Appendix. Time reversal, reciprocity and their scaling for a two-centre target

Premises

Let Ω± = s-lim exp(iHt/ħ) exp(−iH₀t/ħ) for t → ∓∞, and S = Ω−†Ω+. An electron of wavenumber k meets two fixed points, 1 for C and 2 for O, separated by d. Spin is omitted. The unit vector u points from 2 to 1. With real, nonzero scattering lengths a₁, a₂, the wave function near point i is proportional to 1/ρ − 1/aᵢ + o(1), where ρ is the distance from it. The resolvents of H and H₀ differ by a rank-two operator, so the wave operators exist and are complete by the Kato–Birman theorem.

Reciprocity

Complex conjugation Θ preserves these real conditions and commutes with H and H₀. Being antiunitary, it reverses the sign of i in both exponentials:

ΘΩ±Θ⁻¹ = Ω∓,  ΘSΘ⁻¹ = Ω+†Ω− = S†.

Since Θ|k⟩ = |−k⟩, ⟨k′|S|k⟩ = ⟨−k|S|−k′⟩. Hence, on the energy shell,

f(k → k′) = f(−k′ → −k).

If parity also commutes with H and H₀, f(k → k′) = f(−k → −k′) = f(k′ → k). Unequal points lack this parity.

Scaling function

Take k along u and k′ perpendicular to it, with |k′| = |k|. Define

C = |f(k → k′)|² − |f(k′ → k)|².

By reciprocity, and because f depends on direction through its component along u alone, C also compares incidence along u and −u with perpendicular exit. Set x = kd, α = a₁/d, β = a₂/d. Dimensional analysis gives C = d²G(x, α, β).

Each point emits fᵢ = −aᵢ/(1 + ikaᵢ) times the field reaching it from the incident wave and the other point. Solving these two linear equations gives

G = 4αβ(α − β) w/|Q|²,  w = sin x (x − sin x),
Q = 1 + ix(α + β) − αβ(x² + e²ⁱˣ).

G vanishes for α = β, and as either strength tends to zero.

Limits in x

For x → 0 at fixed αβ ≠ 1,

G = [2αβ(α − β)x⁴/(3(1 − αβ)²)] [1 − (13/60 + η)x² + O(x⁴)],
η = [2αβ(1 − αβ) + (α + β − 2αβ)²]/(1 − αβ)².

For x → ∞ at fixed α, β,

G = 4(1/β − 1/α)(sin x/x³)[1 − sin x/x + O(x⁻²)].

Replacing |sin x| by 1 and equating the leading magnitudes gives the crossover x× = [6(1 − αβ)²/(αβ)²]^(1/7).

The full result and its two-term large-x limit change sign together at multiples of π, and their lobes draw closer as x grows. Plotted is x³G against x at the fixed, assumed strengths α = 0.5 and β = 0.3; the factor x³ removes the decay of the leading large-x term.

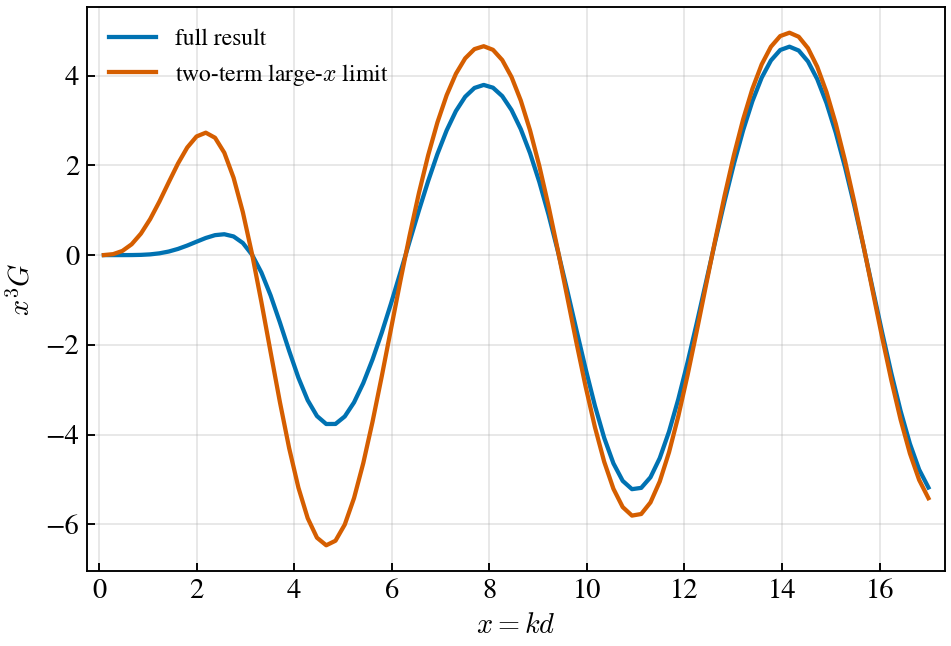

If |α| and |β| are of order ε ≪ 1, a window 1 ≪ x ≪ 1/ε opens, where

G ≈ 4αβ(α − β)x sin x [1 − sin x/x − x²(α² + β²)].

The single crossover is then replaced by two, at x = 6^(1/3) and x = |αβ|^(−1/2).

Limits in strength

At fixed x and α, write Q = U + βV, with U = 1 + ixα and V = ix − α(x² + e²ⁱˣ). Then

β → 0: G ≈ 4α²β (w/|U|²)[1 − β(1/α + 2 Re(V/U))],
|β| → ∞: G ≈ −4α (w/|V|²)[1 − (α + 2 Re(U/V))/β].

The leading magnitudes meet at |β| = |U/V|²/|α|. Exchanging α and β and reversing the sign of G gives the limits in α.

Numbers

The model uses assumed values d = 1.0 Å, a₁ = 0.5 Å and a₂ = 0.3 Å; the results belong to this model. With k = √(2mE)/ħ, where m is the electron mass:

E (eV) | x | C (Å²/sr) | two-term limit (Å²/sr)
0.1 | 0.162 | 1.86 × 10⁻⁵ | 1.86 × 10⁻⁵ (small x)
10 | 1.62 | 0.0325 | —
1000 | 16.2 | −5.76 × 10⁻⁴ | −6.11 × 10⁻⁴ (large x)

At 10 eV the two cross sections are 0.171 and 0.138 Å²/sr. The crossover in x lies at x× = 2.12, or E = 17.1 eV. At 10 eV and fixed α, the strength crossover lies at β = 0.960, or a₂ = 0.960 Å.